MODE COUPLING AND EXACT DECOUPLING IN A FIN CHANNEL
Solution key

QUESTION

An electron moves along a fin whose rectangular cross-section is the same at every position x. Its potential energy V(x,y,z) may change along the fin. At each x the cross-section has its own modes, called local modes.

(a) Derive the equations for the mode amplitudes. [5 marks]
(b) Derive the coupling element ⟨m|∂n/∂x⟩. [5 marks]
(c) Express the second-derivative coupling through the first. [3 marks]
(d) Prove that uncoupled mode space is exact if and only if V(x,y,z) = V₁(x) + V₂(y,z). [6 marks]
(e) Apply the condition to a single charged interface trap at mid-channel. [4 marks]
(f) Reduce the trap problem to two modes and find the coupling element. [5 marks]
(g) Evaluate it for the stated fin. [4 marks]

PREMISES AND CONVENTIONS

P1. One valley is treated in the effective-mass approximation. The masses μx, μy, μz are constants, and the principal axes of the mass tensor lie along x, y, z. The Hamiltonian is

H = −(ħ²/2μx) ∂²/∂x² + T + V(x,y,z),
T = −(ħ²/2μy) ∂²/∂y² − (ħ²/2μz) ∂²/∂z².

P2. The cross-section Ω is the rectangle 0 < y < W, 0 < z < H_f. The wave function vanishes on its edge (hard walls).

P3. On the interval I of x under study, V is real and continuous. V and its first two x-derivatives are continuous and bounded on Ω for x in any closed bounded part of I.

P4. The local modes χₙ(y,z;x) satisfy, at each x in I,

(T + V) χₙ = Eₙ(x) χₙ,   χₙ = 0 on the edge of Ω.   (1)

They are real, orthonormal and complete on Ω, and they are chosen twice differentiable in x.

A prime denotes ∂/∂x. The bracket ⟨f|g⟩ is the integral of f g over Ω at fixed x, so ⟨m|n⟩ = δₘₙ. The two coupling matrices are

Aₘₙ = ⟨m|n′⟩,   Bₘₙ = ⟨m|n″⟩.

SOLUTION

(a) Mode equations

Write the wave function as

ψ(x,y,z) = Σₙ φₙ(x) χₙ(y,z;x).   (2)

The sum is taken finite, or such that it may be differentiated twice term by term. The product rule gives

∂²(φₙχₙ)/∂x² = φₙ″χₙ + 2φₙ′χₙ′ + φₙχₙ″.

By (1), the operator T + V multiplies the term φₙχₙ by Eₙ. Insert both results in Hψ = Eψ, multiply by χₘ and integrate over Ω. Orthonormality leaves

−(ħ²/2μx) φₘ″ + Eₘφₘ + Σₙ Cₘₙφₙ = Eφₘ,   (3)

Cₘₙ = −(ħ²/2μx) (2Aₘₙ d/dx + Bₘₙ).   (4)

The factor 2 in (4) comes from the two equal cross terms of the product rule. The constant μx has been taken outside the cross-section integral.

Uncoupled mode space keeps for each m the equation

−(ħ²/2μx) φₘ″ + Eₘφₘ = Eφₘ.   (5)

It is called exact on I when (3) and (5) are the same equations for all amplitudes, that is, when every operator Cₘₙ vanishes.

This requirement fixes both matrices. Acting on a constant amplitude, Cₘₙ = 0 gives Bₘₙ = 0. Acting next on φ = x, it gives Aₘₙ = 0. Conversely, A = 0 and B = 0 give C = 0. Hence

uncoupled mode space is exact ⇔ A = 0 and B = 0 on I.   (6)

(b) The coupling element

Differentiate (1) with respect to x. The masses are constant, so T has no x-derivative and

V′χₙ + (T + V)χₙ′ = Eₙ′χₙ + Eₙχₙ′.   (7)

Multiply by χₘ and integrate:

⟨m|V′|n⟩ + ⟨m|(T + V)n′⟩ = Eₙ′δₘₙ + EₙAₘₙ.   (8)

The second term is found by moving T onto χₘ. For the y-part, two integrations by parts give

∫ χₘ ∂²χₙ′/∂y² dy = [χₘ ∂χₙ′/∂y − χₙ′ ∂χₘ/∂y] + ∫ χₙ′ ∂²χₘ/∂y² dy,

with the square bracket taken between y = 0 and y = W. The first boundary term vanishes because χₘ is zero on the walls. The second vanishes because χₙ is zero on walls that do not move with x, so its x-derivative χₙ′ is zero there too. The z-part follows in the same way. The potential V is a real multiplier and moves freely. Therefore

⟨m|(T + V)n′⟩ = ⟨(T + V)m|n′⟩ = EₘAₘₙ.

Equation (8) becomes

(Eₙ − Eₘ) Aₘₙ = ⟨m|V′|n⟩ − Eₙ′δₘₙ.   (9)

For m ≠ n and Eₘ ≠ Eₙ, division gives the coupling element:

⟨m|∂n/∂x⟩ = ⟨m|∂V/∂x|n⟩ / (Eₙ − Eₘ).   (10)

For m = n, equation (9) gives Eₙ′ = ⟨n|V′|n⟩ and leaves Aₙₙ open. Normalisation supplies it. Differentiating ⟨m|n⟩ = δₘₙ gives

⟨m′|n⟩ + ⟨m|n′⟩ = 0, so Aₙₘ = −Aₘₙ,   (11)

because the modes are real. Setting m = n gives Aₙₙ = 0. Equation (10) has the same antisymmetry: exchanging m and n leaves its numerator unchanged and reverses its denominator.

(c) The second-derivative coupling

Differentiate Aₘₙ = ⟨m|n′⟩:

Aₘₙ′ = ⟨m′|n′⟩ + Bₘₙ.

Completeness allows the modes to be inserted between the two factors of the first term:

⟨m′|n′⟩ = Σₖ ⟨m′|k⟩⟨k|n′⟩ = Σₖ AₖₘAₖₙ = −Σₖ AₘₖAₖₙ.

The last step uses (11). Hence

Bₘₙ = Aₘₙ′ + Σₖ AₘₖAₖₙ.   (12)

If A = 0 throughout I, then A′ = 0 as well, and (12) gives B = 0. Condition (6) therefore reduces to

uncoupled mode space is exact ⇔ Aₘₙ = 0 for all m ≠ n on I,   (13)

since the diagonal elements of A are already zero.

On the diagonal, (12) and (11) give

Bₙₙ = −Σₖ Aₖₙ².   (14)

A variant of uncoupled mode space retains the diagonal term Bₘₘ in (5). It is exact when Cₘₙ = 0 for all m ≠ n. This again requires Aₘₙ = 0 for all m ≠ n, which makes B zero by (12). Both variants thus have the same exactness condition.

(d) The exactness condition

Claim. A mode set obeying P4 with A = 0 on I exists if and only if

V(x,y,z) = V₁(x) + V₂(y,z) on I.   (15)

Sufficiency. Let (15) hold. Choose a complete set of real orthonormal functions χₙ(y,z) with

(T + V₂)χₙ = εₙχₙ,   χₙ = 0 on the edge.

These functions do not depend on x. Adding V₁(x), which is constant over the cross-section, gives

(T + V)χₙ = [εₙ + V₁(x)]χₙ.

They are therefore the local modes at every x, with Eₙ(x) = εₙ + V₁(x). Since χₙ′ = 0, all elements of A and B vanish, and (5) is exact.

Equation (10) agrees with this. Its numerator is V₁′(x)⟨m|n⟩ = 0 for m ≠ n, while its denominator εₙ − εₘ is independent of x.

Necessity. Let A = 0 on I. Completeness gives

χₙ′ = Σₖ χₖAₖₙ = 0,

so each mode keeps the same form along I. Fix a point x₀ in I and let χ₁ be the lowest mode at x₀. Write (1) for χ₁ at x and at x₀, and subtract. The kinetic terms cancel:

[V(x,y,z) − V(x₀,y,z)] χ₁(y,z) = [E₁(x) − E₁(x₀)] χ₁(y,z).   (16)

The lowest hard-wall eigenfunction on a connected region with a bounded real potential has no zero inside the region. This theorem applies to the rectangle Ω, so (16) may be divided by χ₁:

V(x,y,z) = [E₁(x) − E₁(x₀)] + V(x₀,y,z).

The bracket depends on x alone and the last term on y and z alone. This is (15), and the claim is proved.

Degenerate levels. The proof did not divide by a level difference, so it covers degenerate levels. In that case the x-independent modes must be chosen within each degenerate group. If all levels are simple, each real normalised mode is fixed up to a sign, and differentiability keeps that sign constant. Every mode set obeying P4 then has A = 0 when (15) holds.

(e) A single charged interface trap

Place the origin of x at mid-channel. The trap carries charge −q and sits on the side wall at (0, 0, H_f/2), where q is the elementary charge. The model takes the rest of the potential energy as a function V_g(x), which contains the barrier and the drain bias. The trap field is that of a point charge in a uniform medium of relative permittivity κ:

V = V_g(x) + U,   U = q²/(4πε₀κr),
r² = x² + y² + (z − H_f/2)².   (17)

V_g is taken twice continuously differentiable. The trap energy is bounded and smooth on Ω as long as x stays away from zero, so P3 holds on x > 0 and on x < 0.

If V were separable, its mixed derivative ∂²V/∂x∂y would vanish. Instead, (17) gives

∂²V/∂x∂y = 3q²xy/(4πε₀κr⁵).   (18)

This is positive for x > 0 and y > 0. By part (d), uncoupled mode space is not exact on any interval of x > 0. With the trap charge removed, V = V_g(x) is separable and uncoupled mode space is exact.

The trap energy U at mid-height, z = H_f/2, is plotted across a fin of width W = 6 nm at x = 1.5, 3 and 6 nm, with an assumed κ = 10. If V were separable, the curves would differ only by vertical shifts. Instead they draw together towards the far wall, so the shape of the potential across the fin changes with x.

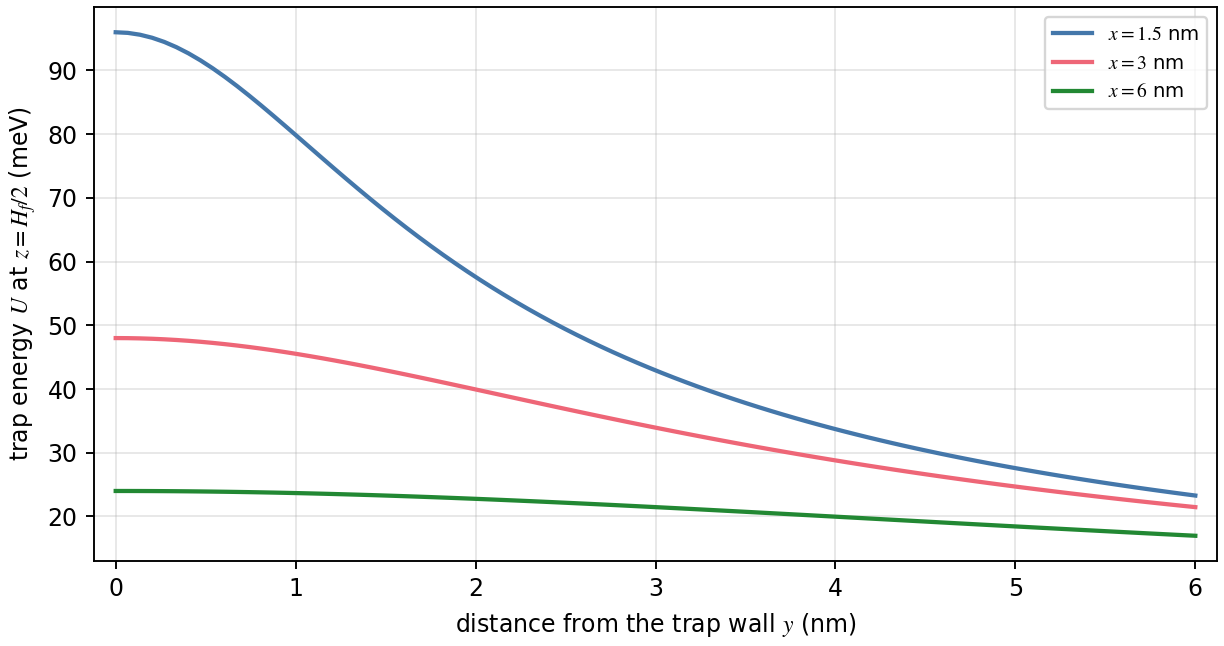

The function V_g drops out of the numerator of (10) for m ≠ n, because V_g′⟨m|n⟩ = 0. It also drops out of the denominator, because it shifts all levels equally. The coupling is therefore set by the trap:

Aₘₙ = ⟨m|∂U/∂x|n⟩/(Eₙ − Eₘ).

Finally, U is even in x. Choosing the modes at −x equal to those at x makes χₙ′ odd, so Aₘₙ(−x) = −Aₘₙ(x).

(f) Two-mode model

The transverse motion is now restricted to two functions, f₁g and f₂g, with

fⱼ(y) = √(2/W) sin(jπy/W),   g(z) = √(2/H_f) sin(πz/H_f).

This restriction defines a model, and the results below belong to it. Without the trap, the level spacing is

e₂ − e₁ = 3π²ħ²/(2μyW²).   (19)

The height energy and V_g are common to both levels and cancel from the spacing. Define

b(x) = ⟨f₁g|U|f₂g⟩,
Δ(x) = e₂ − e₁ + ⟨f₂g|U|f₂g⟩ − ⟨f₁g|U|f₁g⟩.

Apart from a common energy, the transverse Hamiltonian is the symmetric matrix with rows

(−Δ/2, b) and (b, Δ/2).   (20)

For Δ > 0, set θ = ½ arctan(2b/Δ) and G = √(Δ² + 4b²). Then Δ = G cos 2θ and 2b = G sin 2θ. Multiplying out (20) confirms the eigenvectors

c₁ = (cos θ, −sin θ) with energy −G/2,
c₂ = (sin θ, cos θ) with energy +G/2.

The steps leading to (10) hold for this matrix, since it is symmetric and its basis does not depend on x. Its derivative has rows (−Δ′/2, b′) and (b′, Δ′/2). The numerator of (10) is therefore

⟨2|V′|1⟩ = b′ cos 2θ − (Δ′/2) sin 2θ.   (21)

With E₁ − E₂ = −G, the coupling element is

A₂₁ = −[b′ cos 2θ − (Δ′/2) sin 2θ]/G = −(Δb′ − bΔ′)/(Δ² + 4b²).   (22)

Direct differentiation of the eigenvector provides a check. It gives c₁′ = −θ′c₂, hence A₂₁ = −θ′. Differentiating the arctangent gives θ′ = (Δb′ − bΔ′)/(Δ² + 4b²), in agreement with (22).

For evaluation, use s = y/W, t = z/H_f, u = x/W and

ρ = √[u² + s² + (H_f/W)²(t − ½)²],   U₀ = q²/(4πε₀κW).

Then U = U₀/ρ and ∂U/∂x = −U₀u/(Wρ³). The required integrals, each over 0 < s < 1 and 0 < t < 1, are

J_b = ∫∫ 4 sin(πs) sin(2πs) sin²(πt)/ρ ds dt,
J_Δ = ∫∫ 4[sin²(2πs) − sin²(πs)] sin²(πt)/ρ ds dt.

Let K_b and K_Δ be the same integrals with 1/ρ replaced by −u/ρ³. Then

b = U₀J_b,   Δ = e₂ − e₁ + U₀J_Δ,
b′ = U₀K_b/W,   Δ′ = U₀K_Δ/W.   (23)

(g) Numerical illustration

The fin has W = 6 nm and H_f = 10 nm. The coupling is evaluated at x = 3 nm from the trap plane. The model parameters are assumed: μx = 0.9 mₑ, μy = 0.2 mₑ and κ = 10, where mₑ is the free-electron mass. The mass μz is not needed, because the height energy cancels.

Step 1. The energy scales are

U₀ = 24.0 meV,
e₂ − e₁ = 157 meV.

Step 2. The integrals are

J_b = 0.196,   J_Δ = 0.00738,
K_b = −0.552,   K_Δ = −0.112.

Step 3. Equation (23) gives

b = 4.71 meV,
Δ = 157 meV,
b′ = −2.21 meV/nm,
Δ′ = −0.450 meV/nm.

Step 4. The local level spacing is G = 157 meV and the mixing angle is θ = 0.0300 rad. The numerator (21) is −2.19 meV/nm. Division by E₁ − E₂ = −G gives

A₂₁ = ⟨2|∂1/∂x⟩ = 0.0140 nm⁻¹.

At the mirror point x = −3 nm the element has the same magnitude and the opposite sign.

Step 5. To express the coupling as an energy, let φ₁ = exp(ikx) with longitudinal kinetic energy ħ²k²/(2μx) = 50 meV. The first-derivative part of C₂₁φ₁ in (4) has the modulus

ħ²k|A₂₁|/μx = 1.28 meV,

which is 0.00817 of the local level spacing G. In the two-mode model, (14) gives B₁₁ = −A₂₁². The corresponding diagonal term in (3) raises the energy of the first mode by

ħ²A₂₁²/(2μx) = 0.00824 meV.

The element A₂₁ is nonzero at this point, so by (13) uncoupled mode space is not exact for the two-mode fin with the charged trap.